\section*{Cusp conditions from finiteness of the local energy}

\subsection*{Statement}

In variational Monte Carlo the energy of a real trial function $\Psi$ is the mean of the local energy
\begin{equation}
E_L=\frac{H\Psi}{\Psi}
\end{equation}
over configurations drawn from a density proportional to $\Psi^2$. When two particles with charges $q_1$, $q_2$ and reduced mass $\mu$ approach each other in $d$ dimensions, the term $q_1q_2/r$ of $E_L$ diverges with their vanishing distance $r$. Let $\Psi$ behave as $r^l$ times a spherical harmonic of degree $l$ at the meeting point, and let $G$ be the logarithmic slope at $r=0$ of the radial factor that remains after $r^l$ is removed. In Hartree atomic units and under premises P1--P3 below,
\begin{equation}\label{eq:main}
E_L=\frac{(d-1+2l)\,(G_0-G)}{2\mu r}+O(1)
\end{equation}
along every direction in which that harmonic is nonzero, where
\begin{equation}\label{eq:G0}
G_0=\frac{2\mu\,q_1q_2}{d-1+2l}.
\end{equation}
The local energy therefore stays finite along these directions if and only if $G=G_0$. This is the cusp condition. For electrons and a clamped nucleus of charge $Z$ it takes the following values.

\begin{center}
\begin{tabular}{lccccc}
\hline
Pair & $\mu$ & $q_1q_2$ & $l$ & $G_0$ for $d=3$ & $G_0$ for $d=2$\\
\hline
electron and nucleus & $1$ & $-Z$ & $0$ & $-Z$ & $-2Z$\\
electrons, antiparallel spins & $1/2$ & $1$ & $0$ & $1/2$ & $1$\\
electrons, parallel spins & $1/2$ & $1$ & $1$ & $1/4$ & $1/3$\\
\hline
\end{tabular}
\end{center}

\subsection*{Premises}

\textbf{P1. Hamiltonian.} The units are fixed by $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that lengths are in bohr and energies in hartree. Point particles of masses $m_i$ and charges $q_i$ move in $d\ge 2$ dimensions under
\begin{equation}
H=-\sum_i\frac{\nabla_i^2}{2m_i}+\sum_{i<j}\frac{q_iq_j}{|\mathbf r_i-\mathbf r_j|}.
\end{equation}
The interaction is taken as $1/r$ for $d=2$ as well. A clamped nucleus has infinite mass and no kinetic term. Each electron is assigned a fixed spin, and $\Psi$ is antisymmetric under exchange of the positions of two electrons of equal spin.

\textbf{P2. A single pair meets.} For particles 1 and 2 define
\begin{equation}
\mathbf r=\mathbf r_1-\mathbf r_2,\qquad
\mathbf R=\frac{m_1\mathbf r_1+m_2\mathbf r_2}{M},\qquad
M=m_1+m_2,\qquad \mu=\frac{m_1m_2}{M}.
\end{equation}
Write $r=|\mathbf r|$ and $\Omega=\mathbf r/r$, and let $X$ stand for $\mathbf R$ together with the positions of all other particles. The limit $r\to0$ is taken at fixed $X$, with the other particles at distinct points different from $\mathbf R$. All order symbols refer to this limit.

\textbf{P3. Local form of the trial function.} For some integer $l\ge0$,
\begin{equation}\label{eq:form}
\Psi=r^l\,(1+Gr)\,Y_l(\Omega)+r^{l+1}\,W_{l+1}(\Omega)+\chi .
\end{equation}
Here $Y_l$ and $W_{l+1}$ are real, unnormalised spherical harmonics of degrees $l$ and $l+1$, which means that $r^lY_l$ and $r^{l+1}W_{l+1}$ are homogeneous polynomials in $\mathbf r$ with zero Laplacian. The function $Y_l$ does not vanish identically. Both harmonics and the number $G$ may depend on $X$. Uniformly in $\Omega$, the remainder obeys $\chi=O(r^{l+2})$ and $\nabla_{\mathbf r}^2\chi=O(r^l)$, and the second derivatives of $\Psi$ with respect to $X$ are $O(r^l)$.

\subsection*{Proof}

\textbf{Step 1. Separation of the relative motion.} The chain rule gives
\begin{equation}
\nabla_1=\nabla_{\mathbf r}+\frac{m_1}{M}\nabla_{\mathbf R},\qquad
\nabla_2=-\nabla_{\mathbf r}+\frac{m_2}{M}\nabla_{\mathbf R}.
\end{equation}
In the kinetic energy of the pair the mixed terms $\pm\nabla_{\mathbf r}\cdot\nabla_{\mathbf R}/M$ cancel, leaving
\begin{equation}
\frac{\nabla_1^2}{2m_1}+\frac{\nabla_2^2}{2m_2}
=\frac{\nabla_{\mathbf r}^2}{2\mu}+\frac{\nabla_{\mathbf R}^2}{2M}.
\end{equation}
If particle 2 is a clamped nucleus, then $\mu=m_1$, the point $\mathbf R$ is the nuclear position, and the last term is absent. In either case
\begin{equation}\label{eq:split}
H=-\frac{\nabla_{\mathbf r}^2}{2\mu}+\frac{q_1q_2}{r}+H',
\end{equation}
where $H'$ collects the kinetic terms in $X$ and the Coulomb terms of all other pairs. These Coulomb terms are bounded near $r=0$ by P2, and the kinetic terms acting on $\Psi$ give $O(r^l)$ by P3. Hence $H'\Psi=O(r^l)$.

\textbf{Step 2. Laplacian of a power times a harmonic.} In polar coordinates
\begin{equation}
\nabla_{\mathbf r}^2=\frac{\partial^2}{\partial r^2}+\frac{d-1}{r}\frac{\partial}{\partial r}+\frac{\Lambda}{r^2},
\end{equation}
where $\Lambda$ acts on the angles. The radial part turns $r^n$ into $n(n+d-2)\,r^{n-2}$. Since $r^lY_l$ has zero Laplacian, it follows that $\Lambda Y_l=-l(l+d-2)\,Y_l$. For any power $n$, then,
\begin{equation}\label{eq:power}
\nabla_{\mathbf r}^2\left(r^nY_l\right)
=\left[n(n+d-2)-l(l+d-2)\right]r^{n-2}Y_l
=(n-l)(n+l+d-2)\,r^{n-2}Y_l .
\end{equation}
In Eq.~\eqref{eq:form} the terms $r^lY_l$ and $r^{l+1}W_{l+1}$ have zero Laplacian. The term $Gr^{l+1}Y_l$ has $n=l+1$, for which the factor in Eq.~\eqref{eq:power} is $d-1+2l$. With the bound on $\chi$,
\begin{equation}\label{eq:lap}
\nabla_{\mathbf r}^2\Psi=(d-1+2l)\,G\,r^{l-1}Y_l+O(r^l).
\end{equation}

\textbf{Step 3. The pole of the local energy.} The Coulomb term of the pair gives $q_1q_2\Psi/r=q_1q_2\,r^{l-1}Y_l+O(r^l)$. Inserting this and Eq.~\eqref{eq:lap} into Eq.~\eqref{eq:split} yields
\begin{equation}\label{eq:kappa}
H\Psi=\kappa\,r^{l-1}Y_l+O(r^l),\qquad
\kappa=q_1q_2-\frac{(d-1+2l)\,G}{2\mu}.
\end{equation}
Along a direction with $Y_l(\Omega)\ne0$ the trial function is $\Psi=r^lY_l\,[1+O(r)]$, and division gives
\begin{equation}
E_L=\frac{\kappa}{r}+O(1).
\end{equation}
Because $d\ge2$, the factor $d-1+2l$ is positive, and $\kappa$ has the single zero $G=G_0$ of Eq.~\eqref{eq:G0}. Substituting $q_1q_2=(d-1+2l)\,G_0/(2\mu)$ into $\kappa$ proves Eq.~\eqref{eq:main}. The local energy tends to $+\infty$ for $G<G_0$ and to $-\infty$ for $G>G_0$. An eigenfunction of $H$ has a constant local energy, so every eigenfunction of the form \eqref{eq:form} has $G=G_0$.

\textbf{Step 4. $G$ as a logarithmic slope.} Spherical harmonics of different degrees are orthogonal on the unit sphere. Projecting Eq.~\eqref{eq:form} on $Y_l$ therefore removes $W_{l+1}$:
\begin{equation}
\rho(r)\equiv\frac{\int Y_l\,\Psi\,d\Omega}{r^l\int Y_l^2\,d\Omega}=1+Gr+O(r^2),
\qquad G=\frac{\rho'(0)}{\rho(0)}.
\end{equation}
For $l=0$ the projection is the average $\bar\Psi(r)$ over directions, and the cusp condition reads
\begin{equation}
\left.\frac{d\bar\Psi}{dr}\right|_{r=0}=\frac{2\mu\,q_1q_2}{d-1}\,\Psi(r=0).
\end{equation}
It places no restriction on the term $rW_1$, which is linear in $\mathbf r$.

\textbf{Step 5. The entries of the table.} An electron and a clamped nucleus have $\mu=1$ and $q_1q_2=-Z$. Where $\Psi$ is nonzero at the nucleus, $l=0$ and $G_0=-2Z/(d-1)$.

Two electrons have $\mu=1/2$ and $q_1q_2=1$, so that $G_0=1/(d-1+2l)$. For antiparallel spins P1 imposes no symmetry under their exchange. Where $\Psi$ is nonzero at the meeting point, $l=0$ and $G_0=1/(d-1)$.

For parallel spins the exchange sends $\mathbf r$ to $-\mathbf r$ at fixed $X$ and reverses the sign of $\Psi$. Since $Y_l(-\Omega)=(-1)^lY_l(\Omega)$, the degree $l$ is odd. Where the term linear in $\mathbf r$ is present, $l=1$ and $G_0=1/(d+1)$. Setting $d=3$ and $d=2$ in these three results gives the table.

\subsection*{Consequences}

\textbf{Jastrow factors.} Let $\Psi=S\,e^{u(r)}$, where $S$ is smooth in the Cartesian components of $\mathbf r$ and in $X$, and $u$ is a smooth function of the distance for $r\ge0$. Then
\begin{equation}
e^{u(r)}=e^{u(0)}\left[1+u'(0)\,r+O(r^2)\right].
\end{equation}
If $S=S_0+\mathbf g\cdot\mathbf r+O(r^2)$ with $S_0\ne0$, the product has the form \eqref{eq:form} with $l=0$, because a linear function has zero Laplacian. If $S$ is odd, $S=\mathbf g\cdot\mathbf r+O(r^3)$ with $\mathbf g\ne0$, the product has that form with $l=1$. In both cases $G=u'(0)$. The choice
\begin{equation}
u(r)=\frac{G_0\,r}{1+br},\qquad b>0,
\end{equation}
thus removes the pole for every $b$, which remains free as a variational parameter.

\textbf{Determinants at a nucleus.} Take $d=3$ and a Slater determinant $D$ whose orbitals behave near a clamped nucleus as
\begin{equation}
\phi_k=\phi_k(0)+s_k\,r+\mathbf g_k\cdot\mathbf r+O(r^2),
\end{equation}
with remainders as in P3. Expansion along the row of the approaching electron gives $D=\sum_kC_k\phi_k(\mathbf r)$, with cofactors $C_k$ independent of $\mathbf r$. Where $D$ is nonzero at the nucleus, its slope is
\begin{equation}
G_D=\frac{\sum_kC_k\,s_k}{\sum_kC_k\,\phi_k(0)}.
\end{equation}
If every orbital obeys $s_k=-Z\phi_k(0)$, then $G_D=-Z$ whatever the cofactors. An electron--nucleus factor $e^{u(r)}$ changes the slope to $G=G_D+u'(0)$, so such orbitals require $u'(0)=0$. A finite sum of Gaussian functions is smooth and has $s_k=0$. A determinant of such orbitals has $E_L=-Z/r+O(1)$, and its pole is removed by $u'(0)=-Z$.

\textbf{Moments of the local energy.} Let $l=0$ and $\kappa\ne0$. In a small ball $r<\epsilon$ the function $\Psi^2$ lies between positive bounds, and $|E_L|$ lies between $|\kappa|/(2r)$ and $2|\kappa|/r$. For a positive integer $p$ the integral of $\Psi^2|E_L|^p$ over the ball therefore converges or diverges together with
\begin{equation}
\int_0^\epsilon r^{\,d-1-p}\,dr ,
\end{equation}
which is finite for $p<d$ and infinite for $p\ge d$. Suppose that the cusp condition fails on a set of $X$ of nonzero measure. For $d=2$ the variance of $E_L$ is then infinite. For $d=3$ the ball contributes a finite amount to the second moment at each such $X$, but the third absolute moment and the fourth moment are infinite. With $G=G_0$ the local energy is bounded in the ball, which then contributes a finite amount to every moment.

\subsection*{Illustration: the cusp at a nitrogen nucleus in N$_2$}

Two nuclei $A$ and $B$ of charge $Z=7$ are clamped a distance $a$ apart, with $d=3$. Hold thirteen of the fourteen electrons fixed as in P2. As a function of the remaining electron, at distances $r$ from $A$ and $r_B$ from $B$, the trial function is modelled by
\begin{equation}
\phi=f(r)+f(r_B),\qquad f(s)=e^{-\zeta s}+c\,e^{-\eta s}.
\end{equation}
The assumed parameters are $a=2$ bohr, $\zeta=6$ bohr$^{-1}$, $\eta=2$ bohr$^{-1}$ and $c=-0.3$, and all numbers below belong to this model. By Step 1 the whole pole of $E_L$ at $A$ is contained in the one-electron part
\begin{equation}\label{eq:eL}
e_L=-\frac{w(r)+w(r_B)}{2\phi}-\frac{Z}{r}-\frac{Z}{r_B},
\end{equation}
where $w=f''+2f'/s$ is the Laplacian of $f$:
\begin{equation}
w(s)=\left(\zeta^2-\frac{2\zeta}{s}\right)e^{-\zeta s}
+c\left(\eta^2-\frac{2\eta}{s}\right)e^{-\eta s}.
\end{equation}

Let $\theta$ be the angle between $\mathbf r$ and the direction from $A$ to $B$. Then $r_B=a-r\cos\theta+O(r^2)$, and
\begin{equation}\label{eq:expand}
\phi=\phi_0+f'(0)\,r-f'(a)\,r\cos\theta+O(r^2),\qquad \phi_0=f(0)+f(a).
\end{equation}
This is Eq.~\eqref{eq:form} with $l=0$ and $W_1=-f'(a)\cos\theta$. The function centred on $B$ adds to the value at $A$ but not to the spherically averaged slope, so that
\begin{equation}
G=\frac{f'(0)}{\phi_0}=-\frac{\zeta+c\,\eta}{1+e^{-\zeta a}+c\,(1+e^{-\eta a})},
\qquad \kappa=-Z-G .
\end{equation}
The assumed parameters give $G=-7.775$ bohr$^{-1}$, which lies below $G_0=-Z$. The local energy tends to $+\infty$, with $\kappa=0.775$ hartree bohr.

The condition $G=-Z$ is a linear equation for $c$, with the solution
\begin{equation}
c_*=\frac{\zeta-Z\,(1+e^{-\zeta a})}{Z\,(1+e^{-\eta a})-\eta}=-0.1950.
\end{equation}
By the symmetry of $\phi$ the same coefficient removes the pole at $B$. To find the finite value that remains at $A$, combine Eq.~\eqref{eq:expand} with $w(r)=2f'(0)/r+3f''(0)+O(r)$:
\begin{equation}
-\frac{\nabla^2\phi}{2}-\frac{Z\phi}{r}
=-\frac{f'(0)+Z\phi_0}{r}-\frac{3f''(0)+w(a)}{2}-Zf'(0)+Zf'(a)\cos\theta+O(r).
\end{equation}
For $c=c_*$ we have $f'(0)=-Z\phi_0$, and the first term vanishes. Dividing by $\phi$ and adding the attraction to $B$ gives $e_L\to e_0+e_1\cos\theta$, with
\begin{equation}
e_0=Z^2-\frac{Z}{a}-\frac{3f''(0)+w(a)}{2\phi_0},\qquad
e_1=\frac{Zf'(a)}{\phi_0}.
\end{equation}
Their values are $e_0=-20.42$ hartree and $e_1=0.0621$ hartree. The table evaluates Eq.~\eqref{eq:eL} on the bond axis, where $\theta=0$ and $r_B=a-r$, in atomic units.

\begin{center}
\begin{tabular}{cccc}
\hline
$r$ & $e_L$ for $c=-0.3$ & $r\,e_L$ for $c=-0.3$ & $e_L$ for $c=c_*$\\
\hline
$0.1$ & $-10.83$ & $-1.083$ & $-21.24$\\
$0.01$ & $59.42$ & $0.594$ & $-20.42$\\
$0.001$ & $757.17$ & $0.757$ & $-20.36$\\
$0.0001$ & $7734.42$ & $0.773$ & $-20.35$\\
$r\to0$ & $+\infty$ & $0.775$ & $-20.35$\\
\hline
\end{tabular}
\end{center}

With the wrong slope, $r\,e_L$ approaches $G_0-G$, as Eq.~\eqref{eq:main} requires for $d=3$, $l=0$ and $\mu=1$. With $c=c_*$ the local energy is bounded near the nucleus. Because $e_1\ne0$, its limit depends on the direction of approach: the limits from the two sides of the nucleus along the bond axis differ by $0.124$ hartree.

The distance $r$ from $A$ is varied along the bond axis in the plot of $e_L$, which compares three values of $c$ at fixed $Z=7$, $a=2$ bohr, $\zeta=6$ bohr$^{-1}$ and $\eta=2$ bohr$^{-1}$. As $r$ decreases, $e_L$ rises towards $+\infty$ for $c=-0.3$, where $G<G_0$, and falls towards $-\infty$ for $c=0$, where $G=-6.00$ bohr$^{-1}$ lies above $G_0$. For $c=c_*$ the curve is nearly flat and approaches $e_0+e_1=-20.35$ hartree.

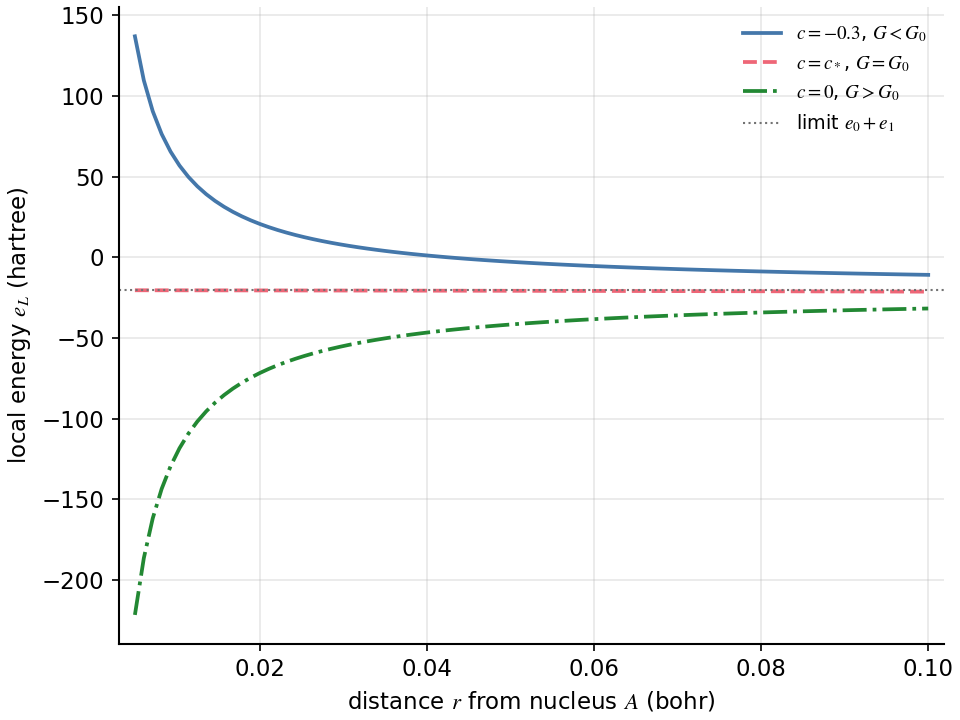

